# An infrared splitting from a microwave spectrum

A high-spin d⁷ ion in an octahedron has a ground doublet, $J=1/2$, and above it a fourfold level, $J=3/2$. Stretching or squeezing the octahedron along one axis splits the fourfold level into two doublets, labelled by $|M_J|$ along that axis. Far-infrared spectroscopy could measure their separation, while microwave resonance probes only the ground doublet. The curves come from an idealized model with a spin-orbit constant of 240 cm⁻¹; $\Delta$ sets the distortion strength, and $l_z$ is the model's effective orbital momentum along the axis.

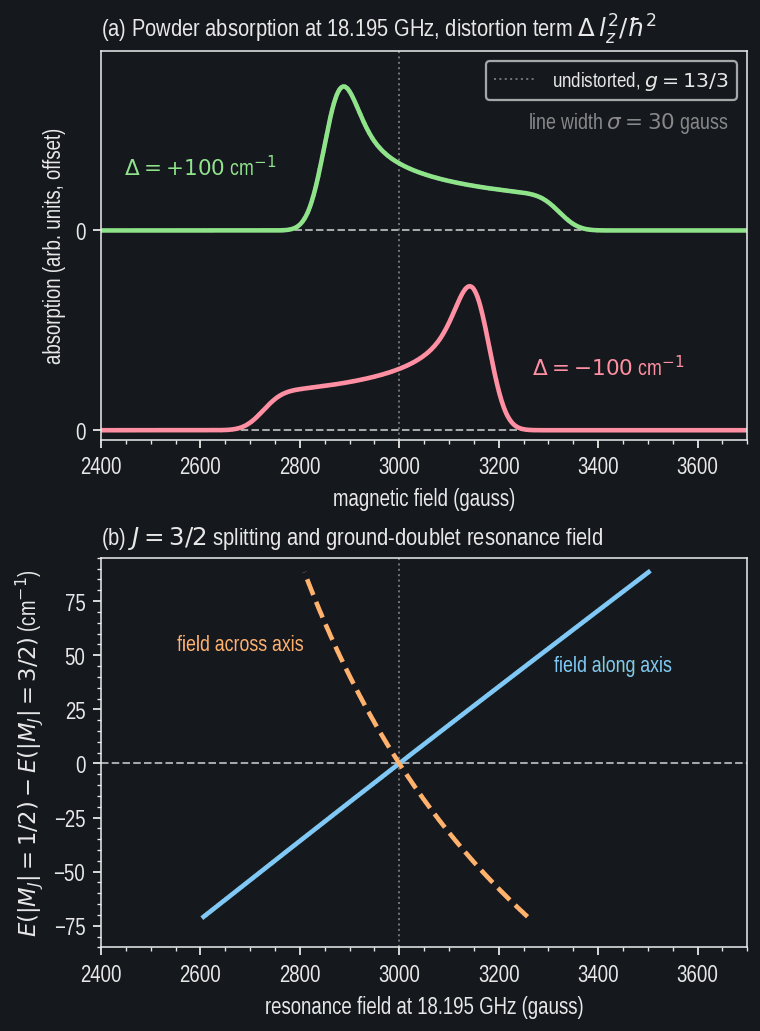

**A powder gives the green spectrum in (a). What splitting of the $J=3/2$ level should the infrared experiment find in this model?**

A. About 20 cm⁻¹, with $|M_J|=1/2$ lower  
B. About 55 cm⁻¹, with $|M_J|=1/2$ lower  
C. About 55 cm⁻¹, with $|M_J|=3/2$ lower  
D. About 100 cm⁻¹, with $|M_J|=3/2$ lower

**Answer: C.** In a powder, few grains have their axis along the field and many have it nearly across. The weak shoulder therefore marks "along", and the peak "across". Take the field halfway down the shoulder's final drop, carry it to the blue line in (b), and read the height. The peak, carried to the orange curve, gives the same sign but a somewhat smaller value, because line broadening shifts the maximum inward.

The link works because the distortion that splits $J=3/2$ also mixes it into the ground doublet, changing its $g$ factors. A microwave quantum of 0.61 cm⁻¹ thus reports a splitting about ninety times larger.

**Why the others fail**

- **A** carries the peak to the blue line, assigning it to the wrong field direction.
- **B** has the wrong sign: the peak would then lie above 3000 gauss, as in the pink spectrum.
- **D** equates the splitting with $\Delta$. On the blue line, 100 cm⁻¹ would need a shoulder beyond 3500 gauss, where the green curve is already flat.